\section*{Polarisation-dependent loss of a coupler with two output guides}

\subsection*{Statement}

A linear, time-invariant coupler receives monochromatic, fully polarised light in a fixed spatial mode and feeds two single-mode output guides. The input polarisation is a Jones vector $e=(e_x,e_y)^{T}$ with $e^\dagger e=1$, and all powers are fractions of the incident power. By linearity the amplitude in guide $j$ is a linear form in $e$. If both guides have the same peak efficiency $h>0$, this form can be written
\begin{equation}
a_j=\sqrt{h}\,u_j^\dagger e,\qquad u_j^\dagger u_j=1,\qquad j=1,2 .
\label{eq:amp}
\end{equation}
The power $|a_j|^2$ reaches $h$ at $e=u_j$, and $u_j$ is called the accepted state of guide $j$. The two powers are added without interference, $P=|a_1|^2+|a_2|^2$. The overlap of the accepted states is $s=|u_1^\dagger u_2|$, with $0\le s\le1$.

\paragraph{Range.} As $e$ runs through all polarisations, $P$ covers the interval between
\begin{equation}
P_{\min}=h(1-s)\qquad\text{and}\qquad P_{\max}=h(1+s).
\label{eq:range}
\end{equation}
For $s<1$ the polarisation-dependent loss, defined as the ratio of these extremes in decibels, is
\begin{equation}
L=10\log_{10}\frac{1+s}{1-s}\ \text{dB}.
\label{eq:pdl}
\end{equation}
A passive coupler obeys
\begin{equation}
h\le\frac{1}{1+s}.
\label{eq:passive}
\end{equation}

\paragraph{Symmetric grating.} Let a grating in the $xy$ plane have four single-mode arms along $\pm x$ and $\pm y$, and let the whole structure be invariant under the mirrors $x\to-x$, $y\to-y$ and $x\leftrightarrow y$. The electric field of each arm's mode is odd under the mirror that contains the arm's axis (a TE-like mode), and no light returns from any arm. Guides 1 and 2 are the arms along $+x$ and $+y$. A beam of uniform polarisation and circular profile arrives along the normal. If the beam is centred, then $s=0$, $L=0$ and $h\le1/2$. If its centre is displaced along the line $x=y$, the peak efficiencies stay equal, the remaining symmetry does not force $s$ to vanish, and the extremes of $P$ occur for linear polarisation at $\pm45^\circ$ to the $x$ axis.

\paragraph{Inversion.} Let $P_k^\pm$ be the readings of the summed output for the six inputs
\begin{equation}
e_1^+=\begin{pmatrix}1\\0\end{pmatrix},\quad
e_1^-=\begin{pmatrix}0\\1\end{pmatrix},\quad
e_2^\pm=\frac{1}{\sqrt2}\begin{pmatrix}1\\\pm1\end{pmatrix},\quad
e_3^\pm=\frac{1}{\sqrt2}\begin{pmatrix}1\\\pm i\end{pmatrix}.
\label{eq:six}
\end{equation}
The inputs are taken as free of error, and the readings carry independent Gaussian errors of zero mean and standard deviation $\delta\ll h$. The least-squares estimates, marked by hats, are
\begin{equation}
\hat h=\frac16\sum_{k=1}^{3}\left(P_k^++P_k^-\right),\qquad
\hat m_k=\frac{P_k^+-P_k^-}{2},\qquad
\hat s=\frac{|\hat{\mathbf m}|}{\hat h},
\label{eq:est}
\end{equation}
where $\hat{\mathbf m}$ is the vector with components $\hat m_k$. To first order in the errors their standard deviations are
\begin{equation}
\sigma_h=\frac{\delta}{\sqrt6},\qquad
\sigma_s=\frac{\delta}{h}\sqrt{\frac12+\frac{s^2}{6}},\qquad
\sigma_L=\frac{20}{\ln10}\,\frac{\sigma_s}{1-s^2}\ \text{dB},
\label{eq:err}
\end{equation}
the last two under the condition that $s$ and $1-s$ are both much larger than $\sigma_s$. For orthogonal accepted states the estimate of $s$ has, to lowest order in $\delta/h$, the positive mean
\begin{equation}
\langle\hat s\rangle_{s=0}=\frac{2\delta}{\sqrt{\pi}\,h}.
\label{eq:floor}
\end{equation}

\subsection*{Problem}

The readings below are made for this exercise and rounded as data are. They belong to the four-armed grating, with the beam nominally centred in run A and displaced along $x=y$ in run B.

\begin{center}
\begin{tabular}{llcc}
\hline
Reading & Input & Run A & Run B\\
\hline
$P_1^+$ & linear, along $x$ & 0.2415 & 0.1962\\
$P_1^-$ & linear, along $y$ & 0.2401 & 0.1949\\
$P_2^+$ & linear, $+45^\circ$ & 0.2388 & 0.2084\\
$P_2^-$ & linear, $-45^\circ$ & 0.2404 & 0.1809\\
$P_3^+$ & circular, $e_3^+$ & 0.2402 & 0.1941\\
$P_3^-$ & circular, $e_3^-$ & 0.2391 & 0.1956\\
\hline
\end{tabular}
\end{center}

Each reading has $\delta=0.0010$, rounding included. The calibration of the incident power adds a scale error common to all readings, independent of the other errors, with relative standard deviation $\kappa=0.02$. Required are $h$, $s$ and $L$ with their errors, a test of orthogonality in each run, and a test of the diagonal mirror in run B. The confidence level is $C=0.95$: a hypothesis is rejected if it gives the observed test statistic a probability below $1-C$ of being exceeded.

\subsection*{Proof of the range}

Order the Pauli matrices as
\begin{equation}
\tau_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\tau_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\tau_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix},
\end{equation}
and define the Stokes vector $\mathbf S$ of $e$ by $S_k=e^\dagger\tau_ke$. Up to a phase, any input is $e=(\cos\frac\theta2,\ \exp(i\varphi)\sin\frac\theta2)^T$, for which $\mathbf S=(\cos\theta,\ \sin\theta\cos\varphi,\ \sin\theta\sin\varphi)$. Thus $\mathbf S$ covers the unit sphere, and $ee^\dagger=\frac12(1+\sum_kS_k\tau_k)$. Let $\mathbf n_j$ be the Stokes vector of $u_j$. Since $\operatorname{tr}\tau_k=0$, and $\operatorname{tr}(\tau_k\tau_l)$ is 2 for $k=l$ and 0 otherwise,
\begin{equation}
|u_j^\dagger e|^2=\operatorname{tr}\left(u_ju_j^\dagger\,ee^\dagger\right)=\tfrac12\left(1+\mathbf n_j\cdot\mathbf S\right).
\label{eq:proj}
\end{equation}
Inserting this in \eqref{eq:amp} and adding the two powers gives
\begin{equation}
P=h+\mathbf m\cdot\mathbf S,\qquad \mathbf m=\tfrac12h\,(\mathbf n_1+\mathbf n_2).
\label{eq:lin}
\end{equation}
Equation \eqref{eq:proj} with $j=1$ and $e=u_2$ reads $s^2=\frac12(1+\mathbf n_1\cdot\mathbf n_2)$, so that
\begin{equation}
|\mathbf m|^2=\tfrac14h^2\,(2+2\,\mathbf n_1\cdot\mathbf n_2)=h^2s^2 .
\label{eq:norm}
\end{equation}
On the unit sphere $\mathbf m\cdot\mathbf S$ takes every value from $-hs$ to $hs$, which proves \eqref{eq:range} and \eqref{eq:pdl}. A passive coupler has $P\le1$ for every input, hence $P_{\max}\le1$, which is \eqref{eq:passive}.

If the peak efficiencies are instead $h(1+\epsilon)$ and $h(1-\epsilon)$, the same steps give $P=h+\mathbf m\cdot\mathbf S$ with $\mathbf m=\frac12h[(1+\epsilon)\mathbf n_1+(1-\epsilon)\mathbf n_2]$, and
\begin{equation}
\frac{|\mathbf m|^2}{h^2}=s^2+\epsilon^2(1-s^2).
\label{eq:imb}
\end{equation}
The summed output then cannot separate imbalance from overlap, and $|\mathbf m|/h$ is an upper bound on $s$.

\subsection*{Proof of the symmetry properties}

A mirror acts on the incident field by reflecting the Jones vector and the beam centre. For a centred beam, $y\to-y$ leaves an $x$-polarised input unchanged and reverses the sign of the mode of guide 1. For this input $a_1=-a_1=0$, so $u_1=(0,1)^T$ up to a phase. The mirror $x\to-x$ gives $u_2=(1,0)^T$ in the same way, and therefore $s=0$. That mirror also shows that the arm along $-x$ accepts the same state as guide 1, with the same peak efficiency. This pair of opposite arms has overlap 1, and \eqref{eq:passive} applied to it gives $h\le1/2$.

The mirror $x\leftrightarrow y$ holds for any beam centre on the line $x=y$. It exchanges the guides and acts on $e$ as $\tau_2$, so that $|a_2(e)|=|a_1(\tau_2e)|$. The peak efficiencies are therefore equal, and $u_2=\tau_2u_1$ up to a phase, with no condition on $u_1$. The overlap $s=|u_1^\dagger\tau_2u_1|$ is the magnitude of the second component of $\mathbf n_1$. Because $\tau_2$ anticommutes with $\tau_1$ and $\tau_3$, the first and third components of $\mathbf n_2$ are opposite to those of $\mathbf n_1$, while the second components agree. Hence
\begin{equation}
\mathbf m=(0,\ \pm hs,\ 0),
\label{eq:mirror}
\end{equation}
and the extremes of $P$ lie at $\mathbf S=(0,\pm1,0)$, the inputs $e_2^\pm$.

\subsection*{Proof of the estimates and their errors}

\paragraph{Fit.} The Stokes vectors of the inputs \eqref{eq:six} are the positive and negative unit vectors along axis $k$, so \eqref{eq:lin} predicts the readings $h\pm m_k$. All three components of $\mathbf m$ are left free, which keeps \eqref{eq:mirror} available as a test. With the half-sums $c_k=\frac12(P_k^++P_k^-)$ and the half-differences $\hat m_k$, the sum of squared residuals is
\begin{equation}
\sum_{k,\pm}\left(P_k^\pm-h\mp m_k\right)^2=2\sum_k\left[(c_k-h)^2+(\hat m_k-m_k)^2\right].
\end{equation}
It is least when $m_k=\hat m_k$ and $h$ is the mean of the $c_k$. Together with \eqref{eq:norm} this gives \eqref{eq:est}.

The $c_k$ and $\hat m_k$ are mutually orthogonal combinations of the readings, so they are independent Gaussian variables, each of variance $\delta^2/2$. The mean $\hat h$ of the three $c_k$ has variance $\delta^2/6$ and is independent of $\hat{\mathbf m}$. The statistics
\begin{equation}
\chi^2=\frac{2}{\delta^2}\sum_k(c_k-\hat h)^2,\qquad
\chi_\perp^2=\frac{2}{\delta^2}\left(\hat m_1^2+\hat m_3^2\right)
\label{eq:chi}
\end{equation}
each follow the chi-squared law with two degrees of freedom, the first if \eqref{eq:lin} holds and the second if \eqref{eq:mirror} holds. Under this law a value $w$ is exceeded with probability $\exp(-w/2)$.

\paragraph{Propagation for non-zero overlap.} Write $\Delta h$ for the error of $\hat h$, and split the error of $\hat{\mathbf m}$ into $\Delta m_\parallel$ along $\mathbf m$ and $\Delta\mathbf m_\perp$ across it. To first order
\begin{equation}
\Delta s=\frac{\Delta m_\parallel-s\,\Delta h}{h},\qquad
\Delta L=\frac{20}{\ln10}\,\frac{\Delta s}{1-s^2}\ \text{dB}.
\end{equation}
Adding the variances $\delta^2/2$ and $s^2\delta^2/6$ of the independent terms proves \eqref{eq:err}. The estimated extremes $\hat h\pm|\hat{\mathbf m}|$ each have variance $\delta^2/6+\delta^2/2=2\delta^2/3$.

At second order $|\hat{\mathbf m}|$ gains the term $|\Delta\mathbf m_\perp|^2/(2hs)$, whose two components give it the mean $\delta^2/(2hs)$, and $1/\hat h$ gains $(\Delta h)^2/h^3$. The mixed term has zero mean by independence. To this order the bias is
\begin{equation}
\langle\hat s\rangle-s=\frac{\delta^2}{2h^2s}+\frac{s\,\delta^2}{6h^2}=\frac{\sigma_s^2}{s},
\label{eq:bias}
\end{equation}
which is small against $\sigma_s$ when $s\gg\sigma_s$.

\paragraph{Propagation near zero overlap.} For any $\mathbf m$, the quantity $2|\hat{\mathbf m}-\mathbf m|^2/\delta^2$ is a sum of three squared standard Gaussian variables. Its density is $f(w)=\sqrt{w/(2\pi)}\,\exp(-w/2)$, and integration by parts gives the probability that it exceeds $q$:
\begin{equation}
Q(q)=\int_q^\infty f(w)\,dw=\operatorname{erfc}\sqrt{\frac q2}+\sqrt{\frac{2q}{\pi}}\,\exp\left(-\frac q2\right).
\label{eq:tail}
\end{equation}
Orthogonal states have $\mathbf m=0$, so they are tested by evaluating $Q$ at $q=2|\hat{\mathbf m}|^2/\delta^2$. In that case
\begin{equation}
\langle|\hat{\mathbf m}|\rangle=\frac{\delta}{\sqrt2}\int_0^\infty\sqrt w\,f(w)\,dw=\frac{\delta}{\sqrt2}\cdot2\sqrt{\frac2\pi}=\frac{2\delta}{\sqrt\pi},
\end{equation}
and division by $h$ proves \eqref{eq:floor}. Define $q_C$ by $Q(q_C)=1-C$. With probability $C$ the error vector is shorter than $\delta\sqrt{q_C/2}$, so by the triangle inequality
\begin{equation}
hs\le|\hat{\mathbf m}|+\delta\sqrt{q_C/2}
\label{eq:bound}
\end{equation}
holds with probability at least $C$.

\paragraph{Calibration.} A common scale factor multiplies $\hat h$ and $\hat{\mathbf m}$ alike and cancels from $\hat s$ and $L$. To first order it raises the variance of $\hat h$ to $\delta^2/6+\kappa^2h^2$, and that of an extreme output $P$ to $2\delta^2/3+\kappa^2P^2$.

\subsection*{Solution}

Equations \eqref{eq:est} and \eqref{eq:chi} give the following values. The standard deviations in the last column leave out the calibration.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Run A & Run B & Standard deviation\\
\hline
$\hat h$ & $0.24002$ & $0.19502$ & $0.00041$\\
$\hat m_1$ & $0.00070$ & $0.00065$ & $0.00071$\\
$\hat m_2$ & $-0.00080$ & $0.01375$ & $0.00071$\\
$\hat m_3$ & $0.00055$ & $-0.00075$ & $0.00071$\\
$\chi^2$ & $1.84$ & $0.89$ & \\
$\exp(-\chi^2/2)$ & $0.40$ & $0.64$ & \\
\hline
\end{tabular}
\end{center}

Neither run rejects the linear law \eqref{eq:lin}. With the calibration included, the peak efficiencies are $h=0.240\pm0.005$ in run A and $h=0.195\pm0.004$ in run B, where $\pm$ denotes one standard deviation. In both runs the calibration contributes more to this error than the individual readings do. The threshold of the orthogonality test is $q_C=7.81$.

\paragraph{Run A.} The estimate $\hat s=0.0050$, inserted in \eqref{eq:pdl}, corresponds to $0.043$ dB. By \eqref{eq:floor}, orthogonal states read with the same errors yield a mean estimate of $0.0047$, corresponding to $0.041$ dB. The test statistic is $q=2.87$, with $Q(q)=0.41$, so orthogonality is not rejected and the result is stated as a bound. With $h$ replaced by $\hat h$, which holds to lowest order in $\delta/h$, \eqref{eq:bound} gives
\begin{equation}
s\le0.0132,\qquad L\le0.115\ \text{dB}
\end{equation}
at confidence level $C$. By \eqref{eq:imb} the bound on $s$ also holds if the peak efficiencies differ. The inferred $h$ lies below the limit $1/2$ for a centred beam.

\paragraph{Run B.} Here $q=380$ exceeds $q_C$, and orthogonality is rejected. The mirror test gives $\chi_\perp^2=1.97$, a value exceeded with probability $0.37$, so the data are compatible with \eqref{eq:mirror}. With equal peak efficiencies, as that mirror requires, \eqref{eq:est}, \eqref{eq:pdl} and \eqref{eq:err} give
\begin{equation}
s=0.0707\pm0.0036,\qquad L=(0.615\pm0.032)\ \text{dB}.
\end{equation}
The bias \eqref{eq:bias} is $0.00019$, less than a tenth of $\sigma_s$. The extreme outputs are $P_{\max}=0.209\pm0.004$ and $P_{\min}=0.181\pm0.004$, calibration included, and since $\hat m_2>0$ the maximum belongs to the input at $+45^\circ$. The inferred $h$ lies below the passivity limit $1/(1+s)=0.934$.

By \eqref{eq:amp}, an input matched to guide 1 delivers $h$ to that guide and $hs^2$ to guide 2. The ratio of the second power to the first is $20\log_{10}s=(-23.0\pm0.4)$ dB, with the error given by $(20/\ln10)\,\sigma_s/s$.

The inputs along $x$ and $y$ do not reveal the overlap, because \eqref{eq:mirror} makes their expected readings equal for every $s$. In run B these two readings differ by $0.029$ dB, less than a tenth of the polarisation-dependent loss inferred from all six.

For linear polarisation at an angle $\psi$ to the $x$ axis, the law \eqref{eq:lin} with the fitted values becomes $P=\hat h+\hat m_1\cos2\psi+\hat m_2\sin2\psi$, which is plotted for both runs together with the four linear readings of each. In run B the inputs along $x$ and $y$ give nearly the mean $\hat h=0.195$, while the diagonal inputs $e_2^\pm$ come close to $P_{\max}=0.209$ and $P_{\min}=0.181$. In run A the curve departs from $\hat h=0.240$ by only about the reading error $\delta=0.0010$, as expected for orthogonal accepted states.

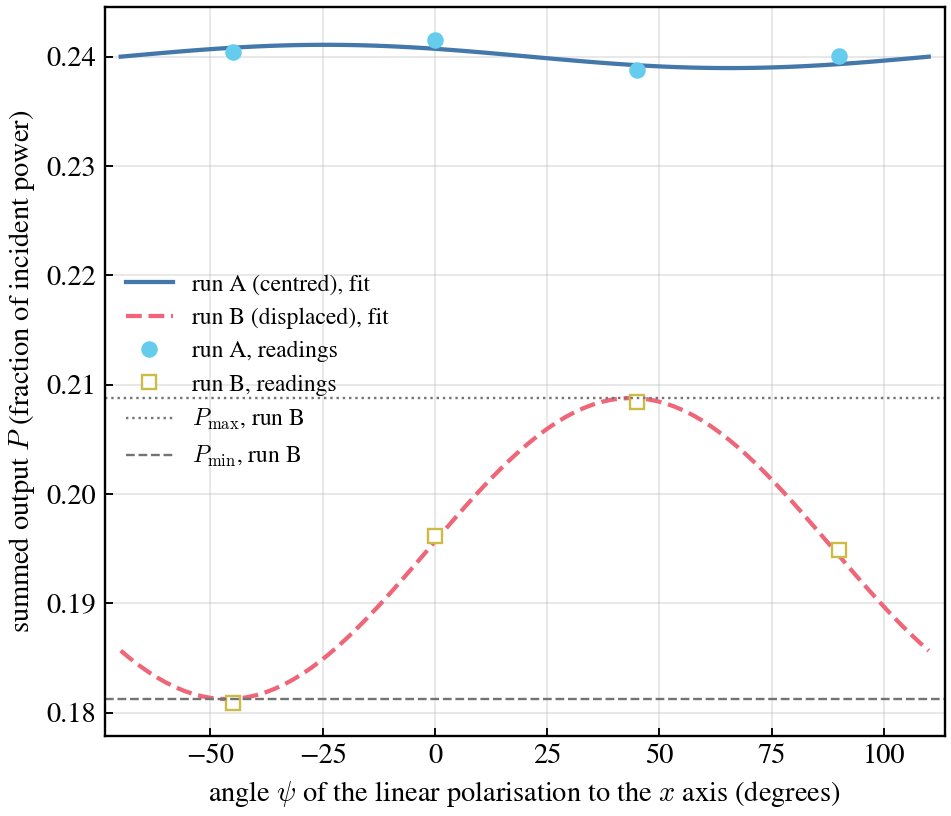

